# Pairing of vacancies in competition with sinks

**Conventions.** $V$ is the concentration of single vacancies, $W$ that of divacancies, and $S$ the concentration of vacancies already lost to sinks. At $t=0$, $V=V_0>0$ and $W=S=0$. The constant $k_2$ counts pairing events: $k_2V^2$ divacancies form per volume and time. The constant $s>0$ is the first-order rate constant of sinks that do not fill up.

**Premises.** Concentrations are uniform. Divacancies are immobile, do not dissociate and capture no further vacancies. Interstitials are absent, and no vacancies are generated after $t=0$.

## Problem 1: Rate equations and balance

Write the rate equations for $V$, $W$ and $S$, and express the share of initial vacancies that ends in divacancies.

**Solution.** Each pairing event removes two single vacancies and creates one divacancy. Hence

$$\frac{dV}{dt}=-2k_2V^2-sV,\qquad \frac{dW}{dt}=k_2V^2,\qquad \frac{dS}{dt}=sV .$$

Adding the first equation, twice the second, and the third gives $d(V+2W+S)/dt=0$, so

$$V+2W+S=V_0 .$$

A divacancy contains two of the initial vacancies. The required share is therefore

$$f=\frac{2W(\infty)}{V_0}.$$

## Problem 2: Decay of the single vacancies

Find $V(t)$ in terms of $\tau=st$ and $x=2k_2V_0/s$.

**Solution.** With $v=V/V_0$ the rate equation becomes

$$\frac{dv}{d\tau}=-v-xv^2,\qquad v(0)=1 .$$

Put $u=1/v$. Then $du/d\tau=-v^{-2}\,dv/d\tau=u+x$, with $u(0)=1$. The solution is $u=(1+x)e^{\tau}-x$, and thus

$$v(\tau)=\frac{e^{-\tau}}{1+x\left(1-e^{-\tau}\right)} .$$

It follows that $v\to0$ as $\tau\to\infty$: every vacancy ends either in a divacancy or at a sink.

## Problem 3: The final share in divacancies

Calculate the loss to sinks up to time $t$, and from it $f$.

**Solution.** The equation for $S$ gives

$$\frac{S(t)}{V_0}=\int_0^{\tau}v(\tau')\,d\tau' .$$

The derivative of $1+x(1-e^{-\tau})$ is $xe^{-\tau}$, so the integrand is $1/x$ times a logarithmic derivative:

$$\frac{S(t)}{V_0}=\frac{1}{x}\ln\left[1+x\left(1-e^{-\tau}\right)\right].$$

As $\tau\to\infty$ this tends to $\ln(1+x)/x$. Since $V(\infty)=0$, the balance of Problem 1 yields

$$\boxed{f=F(x)=1-\frac{\ln(1+x)}{x},\qquad x=\frac{2k_2V_0}{s}}$$

The parameter $x$ is the ratio of the initial vacancy loss rate by pairing, $2k_2V_0^2$, to the initial loss rate at sinks, $sV_0$.

## Problem 4: Limits and the point of equal shares

Find the behaviour of $F$ for small and large $x$, show that $F$ increases, and find where half of the vacancies pair.

**Solution.** For small $x$, $\ln(1+x)=x-x^2/2+x^3/3-\dots$, so

$$F(x)=\frac{x}{2}-\frac{x^2}{3}+\dots$$

The leading factor $1/2$ arises because $V$ decays while pairing proceeds: to lowest order $v=e^{-\tau}$, and $x\int_0^\infty e^{-2\tau}d\tau=x/2$.

For $x\to\infty$, $\ln(1+x)/x\to0$ and $F\to1$. The derivative is

$$F'(x)=\frac{1}{x^2}\left[\ln(1+x)-\frac{x}{1+x}\right].$$

The bracket vanishes at $x=0$, and its own derivative is $x/(1+x)^2>0$. Hence $F'(x)>0$ for $x>0$.

Since $F$ rises continuously from 0 to 1, it equals $1/2$ at one value of $x$. The condition $\ln(1+x)=x/2$ gives $x=$ 2.513. At this point pairing initially removes vacancies 2.51 times as fast as the sinks do, yet the final shares are equal.

How strongly must pairing outpace the sinks at the start for most vacancies to end in divacancies? The plot shows the final shares $F(x)$ in divacancies and $1-F(x)$ at sinks against $x$, the only parameter on which they depend. The curves cross at $x=$ 2.51, and the changeover is gradual: at $x=10$ the sinks still take a share of 0.24.

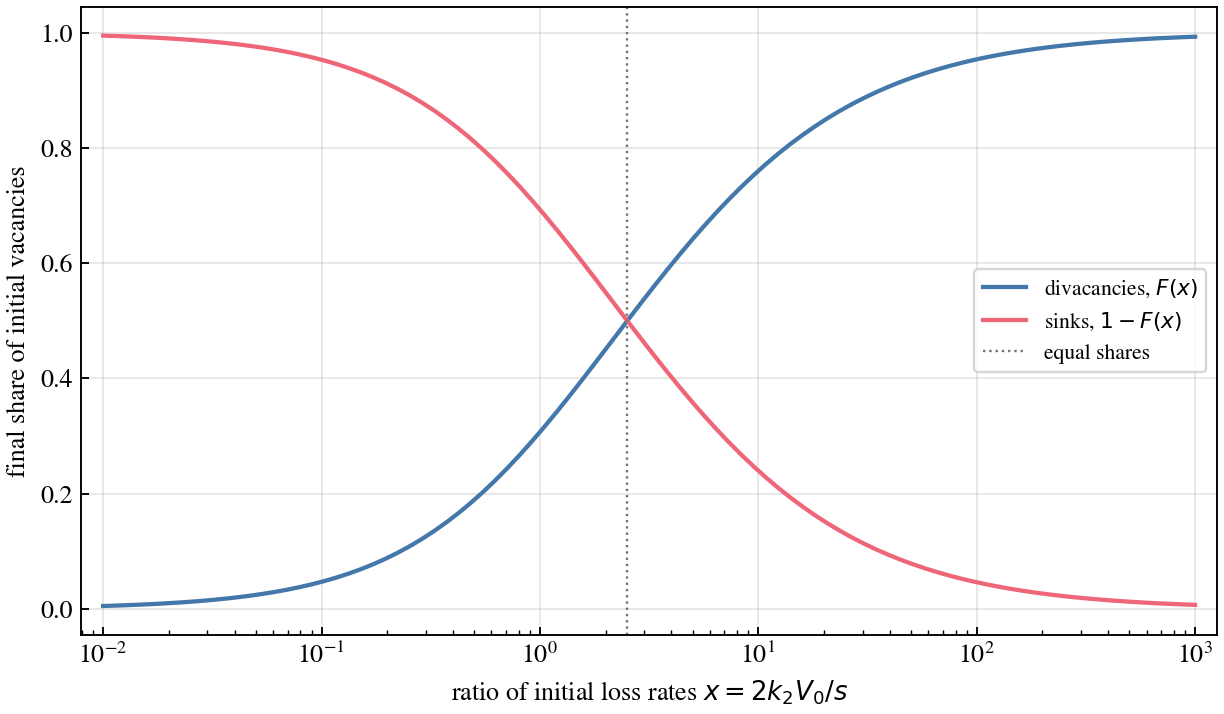

## Problem 5: Rate constants from diffusion

Vacancies have diffusivity $D$. Two vacancies pair on reaching separation $R$. An immobile oxygen trap captures a vacancy at the same separation $R$. Assume steady diffusive capture without long-range forces. Fixed sinks have strength $K$, defined by $s=KD$. Find $k_2$, the oxygen capture constant $k_O$, and $x$.

**Solution.** Around an absorbing sphere of radius $R$, the steady concentration that tends to $c_\infty$ far away is $c(r)=c_\infty(1-R/r)$. For relative diffusivity $D_{\rm rel}$, the inward current is

$$4\pi r^2D_{\rm rel}\frac{dc}{dr}=4\pi RD_{\rm rel}c_\infty .$$

For an immobile oxygen trap, $D_{\rm rel}=D$, so $k_O=4\pi RD$.

For two independently moving vacancies, $D_{\rm rel}=2D$. One vacancy then meets others at the rate $8\pi RDV$. Multiplication by $V$ counts each pair twice, so the event rate per volume is

$$\frac12V\,(8\pi RDV)=4\pi RD\,V^2 .$$

Therefore $k_2=4\pi RD=k_O$. With $s=KD$,

$$x=\frac{8\pi RV_0}{K}=\frac{2V_0}{q},\qquad q=\frac{s}{k_O}=\frac{K}{4\pi R}.$$

The diffusivity cancels. At fixed $R$, $K$ and $V_0$ it sets the pace of the recovery but not the final share of pairs.

## Problem 6: Bounds when oxygen traps can fill

Add oxygen traps of free concentration $C$, initially $C_0$. Each holds one vacancy permanently and then captures no more. Bound the share $f$ by means of $F$.

**Solution.** The equations for $V$ and $C$ are now

$$\frac{dV}{dt}=-V\left(2k_2V+s+k_OC\right),\qquad \frac{dC}{dt}=-k_OVC .$$

Because $dV/dt\le-sV$, $V$ falls steadily to zero and can replace time as the variable of integration:

$$f=\frac1{V_0}\int_0^\infty2k_2V^2\,dt=\frac1{V_0}\int_0^{V_0}\frac{2k_2V}{2k_2V+s+k_OC}\,dV .$$

Throughout the process $0\le C\le C_0$. Replacing $C$ by 0 raises the integrand or leaves it unchanged; replacing it by $C_0$ lowers it or leaves it unchanged. With a constant first-order rate the integral is $F$, as in Problem 3. Thus

$$F(x_+)\le f\le F(x),\qquad x_+=\frac{2V_0}{q+C_0}.$$

## Problem 7: The share with filling traps

For $k_2=k_O$, find $f$ in closed form.

**Solution.** Let $y=C/C_0$. Dividing the two rate equations gives a linear equation for $V(y)$:

$$\frac{dV}{dy}=\frac{2V}{y}+C_0+\frac{q}{y}.$$

With $V(1)=V_0$, its solution is

$$V=By^2-C_0y-\frac q2,\qquad B=V_0+C_0+\frac q2 .$$

The process ends at $V=0$. The positive root is the fraction of traps still free:

$$y_f=\frac{C_0+\sqrt{C_0^2+2qB}}{2B}.$$

Oxygen has then taken $C_0(1-y_f)$ vacancies per volume. Since $V\,dt=-dy/(k_Oy)$, the fixed sinks have taken

$$\int_0^\infty sV\,dt=q\int_{y_f}^{1}\frac{dy}{y}=q\ln\frac1{y_f}.$$

The remainder is paired:

$$f=1-\frac{C_0(1-y_f)}{V_0}-\frac{q}{V_0}\ln\frac1{y_f}.$$

For $C_0\to0$, $y_f\to(1+x)^{-1/2}$. The last term becomes $\ln(1+x)/x$, which restores $F(x)$.

## Problem 8: Float-zone silicon with few oxygen traps

A model of implanted float-zone silicon starts with $V_0=$ 10¹⁶ cm$^{-3}$ vacancies and $C_0=$ 10¹⁵ cm$^{-3}$ free oxygen traps. The assumed capture radius is $R=$ 0.5 nm, and the assumed strength of the fixed sinks is $K=$ 2 × 10⁹ cm$^{-2}$. Find how the vacancies are shared out, with and without the oxygen traps.

**Solution.** The sink parameter is $q=K/(4\pi R)=$ 3.18 × 10¹⁵ cm$^{-3}$. Without oxygen,

$$x=\frac{2V_0}{q},$$

which equals 6.28, and the boxed result gives $F(x)=$ 0.684.

With oxygen, $x_+=$ 4.78. Problem 6 therefore places the share between 0.633 and 0.684. Problem 7 gives $y_f=$ 0.397 and the following division of the initial vacancies:

| Final place | Without oxygen | With oxygen |
|---|---:|---:|
| Divacancies | 0.684 | 0.646 |
| Fixed sinks | 0.316 | 0.294 |
| Oxygen traps | 0 | 0.0603 |

The final divacancy concentration with oxygen is $fV_0/2=$ 3.23 × 10¹⁵ cm$^{-3}$.

Oxygen lowers the paired share by 0.038, which is less than the share 0.060 that it captures. The difference comes from the fixed sinks, whose share also falls. These values belong to the model with the assumed $R$ and $K$; within it, most vacancies pair before they reach a sink or trap.